\section*{Which way does the nitrogen dose limit move?}

\textbf{Question.} I nitride an input-output gate oxide of thickness $L=$ 6~nm in a plasma, and the nitrogen concentration at the silicon interface must not exceed $c_{\max}$. By what factor does the largest permitted dose change if I alter one condition and hold the others?
\begin{itemize}
\item[(A)] The permitted interface concentration is halved.
\item[(B)] The oxide is 0.5~nm thicker.
\item[(C)] The decay length of the nitrogen profile is 20\% longer.
\item[(D)] The decay length is 20\% shorter.
\end{itemize}

\section*{Premises and the limit}

I measure depth $x$ from the oxide surface and take $c(x)=c_0\,e^{-x/l}$ for $0\le x\le L$. The dose $D$ is the number of nitrogen atoms per unit area in the oxide. The decay length $l$ does not depend on $L$ or on the dose, and the surface concentration $c_0$ is free to take whatever value the interface condition permits.

At the limit $c(L)=c_{\max}$, so $c_0=c_{\max}e^{L/l}$. Integrating the profile gives
\begin{equation}
D_{\max}=\int_0^L c_{\max}\,e^{(L-x)/l}\,dx
= c_{\max}\,l\left(e^{L/l}-1\right).
\label{eq:limit}
\end{equation}

For my model film I use an assumed decay length $l=$ 1.5~nm and an assumed interface limit $c_{\max}=$ 0.1~nm$^{-3}$. The starting point is then $D_{\max}=$ 8.04~nm$^{-2}$, with a surface concentration of 5.46~nm$^{-3}$. All numbers below belong to this model.

\section*{Reasoning first}

I want the signs before I touch the full formula. Counting height from the interface, $y=L-x$, turns the limiting profile into $c_{\max}e^{y/l}$. It is pinned at $c_{\max}$ at the interface and climbs towards the surface.

\textbf{(A)} Halving the pinned value halves the profile at every height. The dose limit falls to one half.

\textbf{(B)} A thicker oxide leaves the profile at the old heights unchanged and adds a slab on top, where the concentration is highest. The limit rises.

\textbf{(C)} A longer $l$ makes the climb gentler. At every $y>0$ the permitted concentration drops, so the limit falls. My first instinct was that a deeper profile has room for more nitrogen. That holds at fixed surface concentration, but here the interface is the fixed end.

\textbf{(D)} A shorter $l$ makes the climb steeper, and the limit rises.

For the sizes, I write $u=L/l$ and factor the limit as
\begin{equation}
D_{\max}=c_{\max}\,l\,e^{u}\left(1-e^{-u}\right).
\label{eq:factor}
\end{equation}
The term $e^{-u}$ is the ratio of interface to surface concentration, here 1.83\%. If I drop it, the dose is surface concentration times decay length, and a change from $(l,u)$ to $(l',u')$ at fixed $c_{\max}$ multiplies the limit by roughly
\begin{equation}
r_{\mathrm{est}}=\frac{l'}{l}\,e^{u'-u}.
\label{eq:est}
\end{equation}

In (B) the prefactor stays at 1 and the exponent grows by 0.333, so I expect a factor of 1.40. In (C) the two factors compete: the prefactor is 1.20, while the exponential is 0.513. Their product is 0.616. In (D) the prefactor is 0.800 and the exponential is 2.72, which gives 2.17.

I can also say on which side these estimates err. The full ratio is
\begin{equation}
\frac{D'_{\max}}{D_{\max}}=r_{\mathrm{est}}\,
\frac{1-e^{-u'}}{1-e^{-u}} .
\label{eq:ratio}
\end{equation}
The last fraction exceeds 1 when $u$ increases and is below 1 when $u$ decreases. The estimates for (B) and (D) must therefore be too low, and the one for (C) too high.

\section*{Then the calculation}

Putting each changed value into Eq.~\eqref{eq:limit} gives the following.

\begin{center}
\begin{tabular}{lccc}
Change & Estimated factor & Calculated factor & New limit (nm$^{-2}$)\\
\hline
(A) $c_{\max}$ halved & 1/2 & 0.500 & 4.02\\
(B) thicker oxide & 1.40 & 1.40 & 11.3\\
(C) longer $l$ & 0.616 & 0.605 & 4.87\\
(D) shorter $l$ & 2.17 & 2.20 & 17.7
\end{tabular}
\end{center}

All four signs agree with the reasoning, and the three estimates err on the predicted sides.

For (B) I can check the gain separately. With $\delta$ the added thickness, the slab on top contains
\begin{equation}
\Delta D=\int_L^{L+\delta}c_{\max}e^{y/l}\,dy
=c_{\max}\,l\,e^{L/l}\left(e^{\delta/l}-1\right),
\end{equation}
which is 3.24~nm$^{-2}$, the difference between the new limit and the old one.

\section*{Why (C) and (D) are not mirror images}

The same percentage change in $l$ costs 3.17~nm$^{-2}$ in one direction and gains 9.65~nm$^{-2}$ in the other. The integrand explains this:
\begin{equation}
\frac{\partial}{\partial l}e^{y/l}=-\frac{y}{l^2}e^{y/l},
\qquad
\frac{\partial^2}{\partial l^2}e^{y/l}
=\left(\frac{y^2}{l^4}+\frac{2y}{l^3}\right)e^{y/l}.
\end{equation}
For $y>0$ the first derivative is negative and the second positive. Integration over $y$ preserves both signs, so $D_{\max}$ falls with $l$ along a convex curve. A step down in $l$ then gains more than an equal step up loses.

The dose limit drops steeply at short decay lengths and flattens at longer ones. The curve shows $D_{\max}$ against $l$ for $L=$ 6~nm and $c_{\max}=$ 0.1~nm$^{-3}$, and the vertical lines mark the starting decay length and its changed values in (C) and (D). Between the lines, the climb from the start to (D) is much larger than the fall from the start to (C).

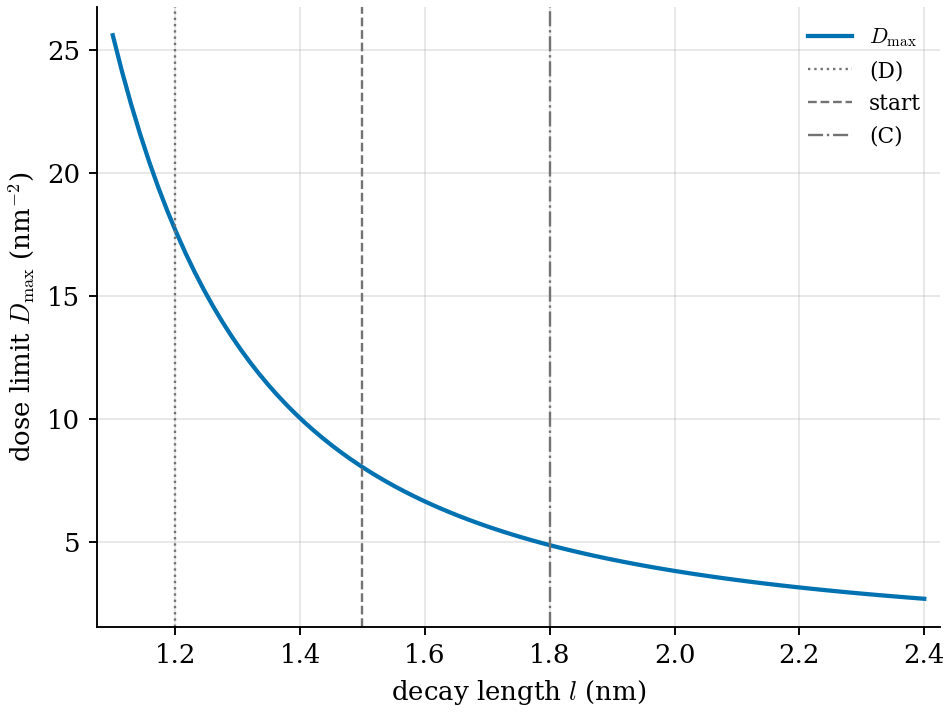

The fall has a floor. As $l\to\infty$ the profile becomes flat and
\begin{equation}
\lim_{l\to\infty}D_{\max}=c_{\max}L ,
\end{equation}
which is 0.600~nm$^{-2}$ for this film. However long the decay length becomes, a dose below this value satisfies the interface condition.

\section*{What I would do about change (C)}

Suppose $l$ has lengthened as in (C) and I keep the old dose $D$. The interface concentration follows from the same integral with the dose fixed:
\begin{equation}
c(L)=\frac{D}{l'\left(e^{L/l'}-1\right)} .
\end{equation}
It comes to 0.165~nm$^{-3}$, which is 1.65 times the permitted value. I have two ways back.

First, I can cut the dose to the new limit, a reduction of 39.5\%.

Second, I can keep the dose and thicken the oxide. Solving Eq.~\eqref{eq:limit} for the thickness at the longer decay length gives
\begin{equation}
L'=l'\ln\!\left(1+\frac{D}{c_{\max}l'}\right),
\end{equation}
or 6.88~nm. The film must grow by 0.878~nm to accept the original dose at the original interface limit.